Dear colleague,

The pressure and the free energy of a hard-sphere fluid follow in closed form from its virial series once one assumption is made about the coefficients. I derive both below, marking where that assumption enters, and then evaluate them for a hard-sphere reference fluid for your supercritical carbon dioxide at 15 mol/L.

1. Premises and conventions

Take N identical particles in a volume V at temperature T, with number density ρ = N/V, Boltzmann constant k and β = 1/(kT). The compressibility factor is Z = βp/ρ, where p is the pressure. The label "ex" marks the excess of a quantity over its value for the ideal gas of the same particles at the same N, V and T. I write a = βF_ex/N for the reduced excess Helmholtz free energy per particle.

Premise 1. The particles move classically and form one homogeneous fluid phase, taken in the limit of large N and V at fixed ρ. Any internal motion is independent of the positions, so it drops out of the excess quantities.

Premise 2. The potential energy is a sum of pair terms u(r), with u infinite when the distance r between two centres is less than the diameter σ, and zero otherwise. The volume of one sphere is v = πσ³/6, and the packing fraction is η = ρv.

A third premise, about the higher coefficients, follows in section 4.

2. From graphs to the virial series

Define the Mayer function f(r) = exp(−βu(r)) − 1. By Premise 2 it equals −1 for r < σ and 0 otherwise, at any temperature. The Boltzmann factor of a configuration is the product of 1 + fᵢⱼ over all pairs i < j, where fᵢⱼ is f at the distance between particles i and j. The momentum integrals are the same as in the ideal gas, so

exp(−βF_ex) = V⁻ᴺ ∫ Π (1 + fᵢⱼ) d³ᴺr.   (1)

Each term of the expanded product corresponds to a graph, with a vertex for each particle and a line for each factor fᵢⱼ. A graph is called biconnected if it is connected and stays connected when any one vertex is removed together with its lines; two vertices joined by a line count as biconnected. Mayer's theorem states that, for a stable pair potential with integrable f and at densities where the expansion converges, the logarithm of (1) gives

a = Σ Bₙ ρⁿ⁻¹/(n − 1),   n = 2, 3, …,   (2)

Bₙ = −[(n − 1)/n!] Σ ∫ (Π fᵢⱼ) d³r₂ … d³rₙ.   (3)

The sum in (3) runs over the biconnected graphs on n labelled vertices, the product runs over the lines of each graph, and particle 1 is held at the origin. Hard spheres meet both conditions on the potential, because u is nowhere negative and f vanishes beyond σ.

The pressure is p = −∂F/∂V at fixed N and T. The ideal part of F contributes ρkT, and V ∂/∂V = −ρ ∂/∂ρ at fixed N, so

Z = 1 + ρ da/dρ = 1 + η da/dη.   (4)

Measuring all positions in units of σ shows that the integral in (3) is σ³⁽ⁿ⁻¹⁾ times a pure number. Hence Bₙ = bₙvⁿ⁻¹, with reduced coefficients bₙ that depend on neither σ nor T. Equations (2) and (4) become

a = Σ bₙ ηⁿ⁻¹/(n − 1),   Z = 1 + Σ bₙ ηⁿ⁻¹,   n = 2, 3, ….   (5)

3. The first coefficients

Put x = r/σ, so that a spherical shell has the volume 4πr² dr = 24v x² dx.

For n = 2 there is one graph, a single line. Equation (3) gives

B₂ = −(1/2) ∫ f d³r = 12v ∫₀¹ x² dx = 4v,

so b₂ = 4.

For the next two orders we need the integral over the position of a vertex joined to two others that lie a distance r apart. The product of its two Mayer functions is +1 where the vertex is within σ of both, and 0 elsewhere. The integral is therefore the overlap volume W of two balls of radius σ whose centres are r apart. For r ≤ 2σ this overlap consists of two equal caps. Slicing one cap into discs at distance z from the centre of its ball, with z running from r/2 to σ, gives

W = 2 ∫ π(σ² − z²) dz = 8v w(x),   w(x) = 1 − 3x/4 + x³/16.   (6)

For r > 2σ the balls do not meet and W = 0.

For n = 3 the one biconnected graph is the triangle. Integrating over particle 3 gives W, and the remaining line restricts x to values below 1 and supplies a factor −1:

B₃ = −(1/3) ∫ f W d³r = 64v² ∫₀¹ x² w dx = 64v² (1/3 − 3/16 + 1/96) = 10v².

Thus b₃ = 10.

For n = 4 there are three kinds of biconnected graph. The ring of four lines has 3 labellings, one for each choice of the vertex opposite vertex 1. The ring with one diagonal has 6, one for each choice of the missing line. The complete graph, with all six lines, has 1. Calling their integrals I₄, I₅ and I₆ after their numbers of lines, we have

B₄ = −(1/8)(3I₄ + 6I₅ + I₆).   (7)

In the ring, hold two opposite vertices a distance r apart. Each of the other two then contributes a factor W. A diagonal between the held vertices adds a factor f(r). Both integrals reduce to integrals of a polynomial:

I₄ = ∫ W² d³r = 24·64 v³ ∫₀² x² w² dx = 165.790 v³,

I₅ = ∫ f W² d³r = −24·64 v³ ∫₀¹ x² w² dx = −120.895 v³.

For the complete graph I use Boltzmann's known result for hard spheres, with the angle in radians:

I₆ = (4/35)[(4131 arccos(1/3) − 438√2)/π − 712] v³ = 81.082 v³.

Inserting the three values in (7) gives b₄ = 18.36.

For five and six vertices I take the values of (3) as given inputs, without evaluating their graphs here: b₅ = 28.2 and b₆ = 39.8.

4. The replacement

Round b₂, b₃ and b₄ to the nearest whole numbers, 4, 10 and 18. Their first differences are 6 and 8, and their second difference is 2. Three values fix a polynomial of second degree in n, and Newton's interpolation formula gives it as

cₙ = 4 + 6(n − 2) + (n − 2)(n − 3) = n² + n − 2 = (n − 1)(n + 2).   (8)

The values b₅ and b₆ were not used in constructing (8). It gives c₅ = 28 and c₆ = 40, which are the whole numbers nearest to them. We now extend this pattern to all orders.

Premise 3 (Carnahan and Starling). In (5), bₙ is replaced by cₙ for every n ≥ 2, and the resulting sums are taken to describe the fluid at the density considered.

This is an assumption and does not follow from (3). It leaves b₂ and b₃ unchanged, so the first change in Z is of order η³, where the coefficient is lowered by b₄ − 18 = 0.36. The leading 1 in Z is the ideal-gas term and is kept as it stands.

5. Summing the pressure

Set m = n − 1. Then cₙ = m(m + 3), and (5) reads

Z = 1 + Σ (m² + 3m) ηᵐ,   m = 1, 2, ….   (9)

The ratio of successive terms tends to η, so the series converges for 0 ≤ η < 1. A power series may be differentiated term by term inside its radius of convergence. Start from the geometric series and apply the operation η d/dη twice; each application multiplies the term ηᵐ by m. With all sums starting at m = 1,

Σ ηᵐ = η/(1 − η),

Σ m ηᵐ = η/(1 − η)²,

Σ m² ηᵐ = η(1 + η)/(1 − η)³.   (10)

Insert the last two sums in (9) and bring them over a common denominator:

Z − 1 = [η(1 + η) + 3η(1 − η)]/(1 − η)³ = (4η − 2η²)/(1 − η)³.   (11)

Adding 1 adds (1 − η)³ = 1 − 3η + 3η² − η³ to the numerator. The result is the Carnahan–Starling equation of state,

Z = (1 + η + η² − η³)/(1 − η)³.   (12)

6. Summing the free energy

In the series (5) for a, the divisor n − 1 cancels the factor n − 1 of (8) and leaves n + 2 = m + 3. The first two sums in (10) then give

a = Σ (m + 3) ηᵐ = η/(1 − η)² + 3η/(1 − η),

that is,

βF_ex/N = (4η − 3η²)/(1 − η)².   (13)

This vanishes at η = 0. Its derivative is

da/dη = [(4 − 6η)(1 − η) + 2(4η − 3η²)]/(1 − η)³ = (4 − 2η)/(1 − η)³,

so (4) returns (11): the two sums describe one and the same thermodynamic system.

Equations (12) and (13) hold under Premises 1 to 3. The bound η < 1 is the condition for summing the series; that the system is a homogeneous fluid at the chosen η is the separate requirement of Premise 1.

7. Consequences

At fixed σ and density, a does not depend on T, so F_ex = NkTa is proportional to T. The excess entropy is then S_ex = −∂F_ex/∂T = −Nka, and the excess energy F_ex + TS_ex is zero.

The excess chemical potential is ∂F_ex/∂N at fixed V and T. Since η is proportional to N, it obeys βμ_ex = a + η da/dη = a + Z − 1. Adding (11) and (13) gives

βμ_ex = (8η − 9η² + 3η³)/(1 − η)³.   (14)

Differentiating (11) gives

dZ/dη = (4 + 4η − 2η²)/(1 − η)⁴.   (15)

The isothermal compressibility is κ = (1/ρ) ∂ρ/∂p at fixed T. From βp = ρZ we have 1/(ρkTκ) = Z + η dZ/dη, and therefore

1/(ρkTκ) = (1 + 4η + 4η² − 4η³ + η⁴)/(1 − η)⁴.   (16)

The numerator equals 1 + 4η + 4η²(1 − η) + η⁴, which is positive for 0 ≤ η < 1. The pressure (12) thus rises monotonically with density, and its isotherms have neither a van der Waals loop nor a critical point.

8. A reference fluid for carbon dioxide

Take your supercritical carbon dioxide at 15 mol/L and 350 K. As its reference fluid, choose hard spheres at the same number density and temperature, with an assumed diameter σ = 0.35 nm. Every number below belongs to this model, which contains neither attraction nor molecular shape, and is not a property of carbon dioxide itself.

Multiplying the molar concentration by the Avogadro constant gives ρ = 9.03 nm⁻³. One sphere has the volume v = 0.0224 nm³, so η = 0.2028. The ideal gas at this density and temperature has the pressure ρkT = 43.65 MPa. Equations (12), (13), (14) and (16) give

Z = 2.439, hence p = 106.4 MPa,

βF_ex/N = 1.082, or 3.15 kJ/mol,

βμ_ex = 2.521,

κ = 4.76 GPa⁻¹.

To see what the resummation contributes, cut the series (9) after n = 2, 3, 4, 5 and 6 in turn. The partial sums are 1.811, 2.222, 2.373, 2.420 and 2.434. All terms are positive, so these sums approach (12) from below, and the terms with n ≥ 7 together supply the remaining 0.005.

The plot below shows the closed form (12) and these five partial sums as functions of the packing fraction, with your reference fluid marked at η = 0.2028. There the sum through n = 6 can hardly be told from the closed form. At higher packing fractions every partial sum falls increasingly short, and more of Z comes from the terms with n ≥ 7, which rest on Premise 3 alone.

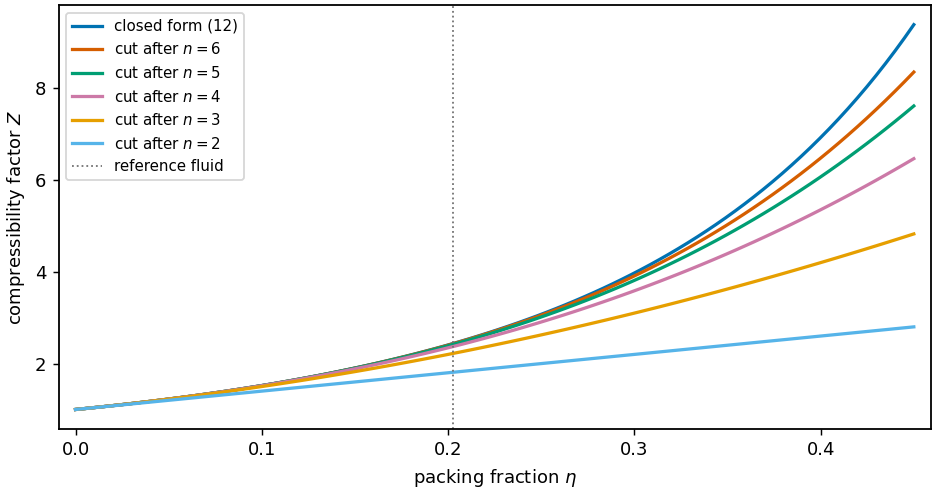

Restoring b₄, b₅ and b₆ in place of 18, 28 and 40, while keeping Premise 3 for n ≥ 7, would change Z by

(b₄ − 18)η³ + (b₅ − 28)η⁴ + (b₆ − 40)η⁵ = 0.003,

or 0.1 percent. For comparison, η is proportional to σ³, so at fixed ρ and T equation (15) gives

∂ ln p/∂ ln σ = (3η/Z) dZ/dη = 2.92.

To first order, a change of one percent in the assumed diameter therefore changes the reference pressure by 2.9 percent. At this density that is more than ten times the effect of rounding the fourth, fifth and sixth coefficients.

With best regards,
Your colleague in theory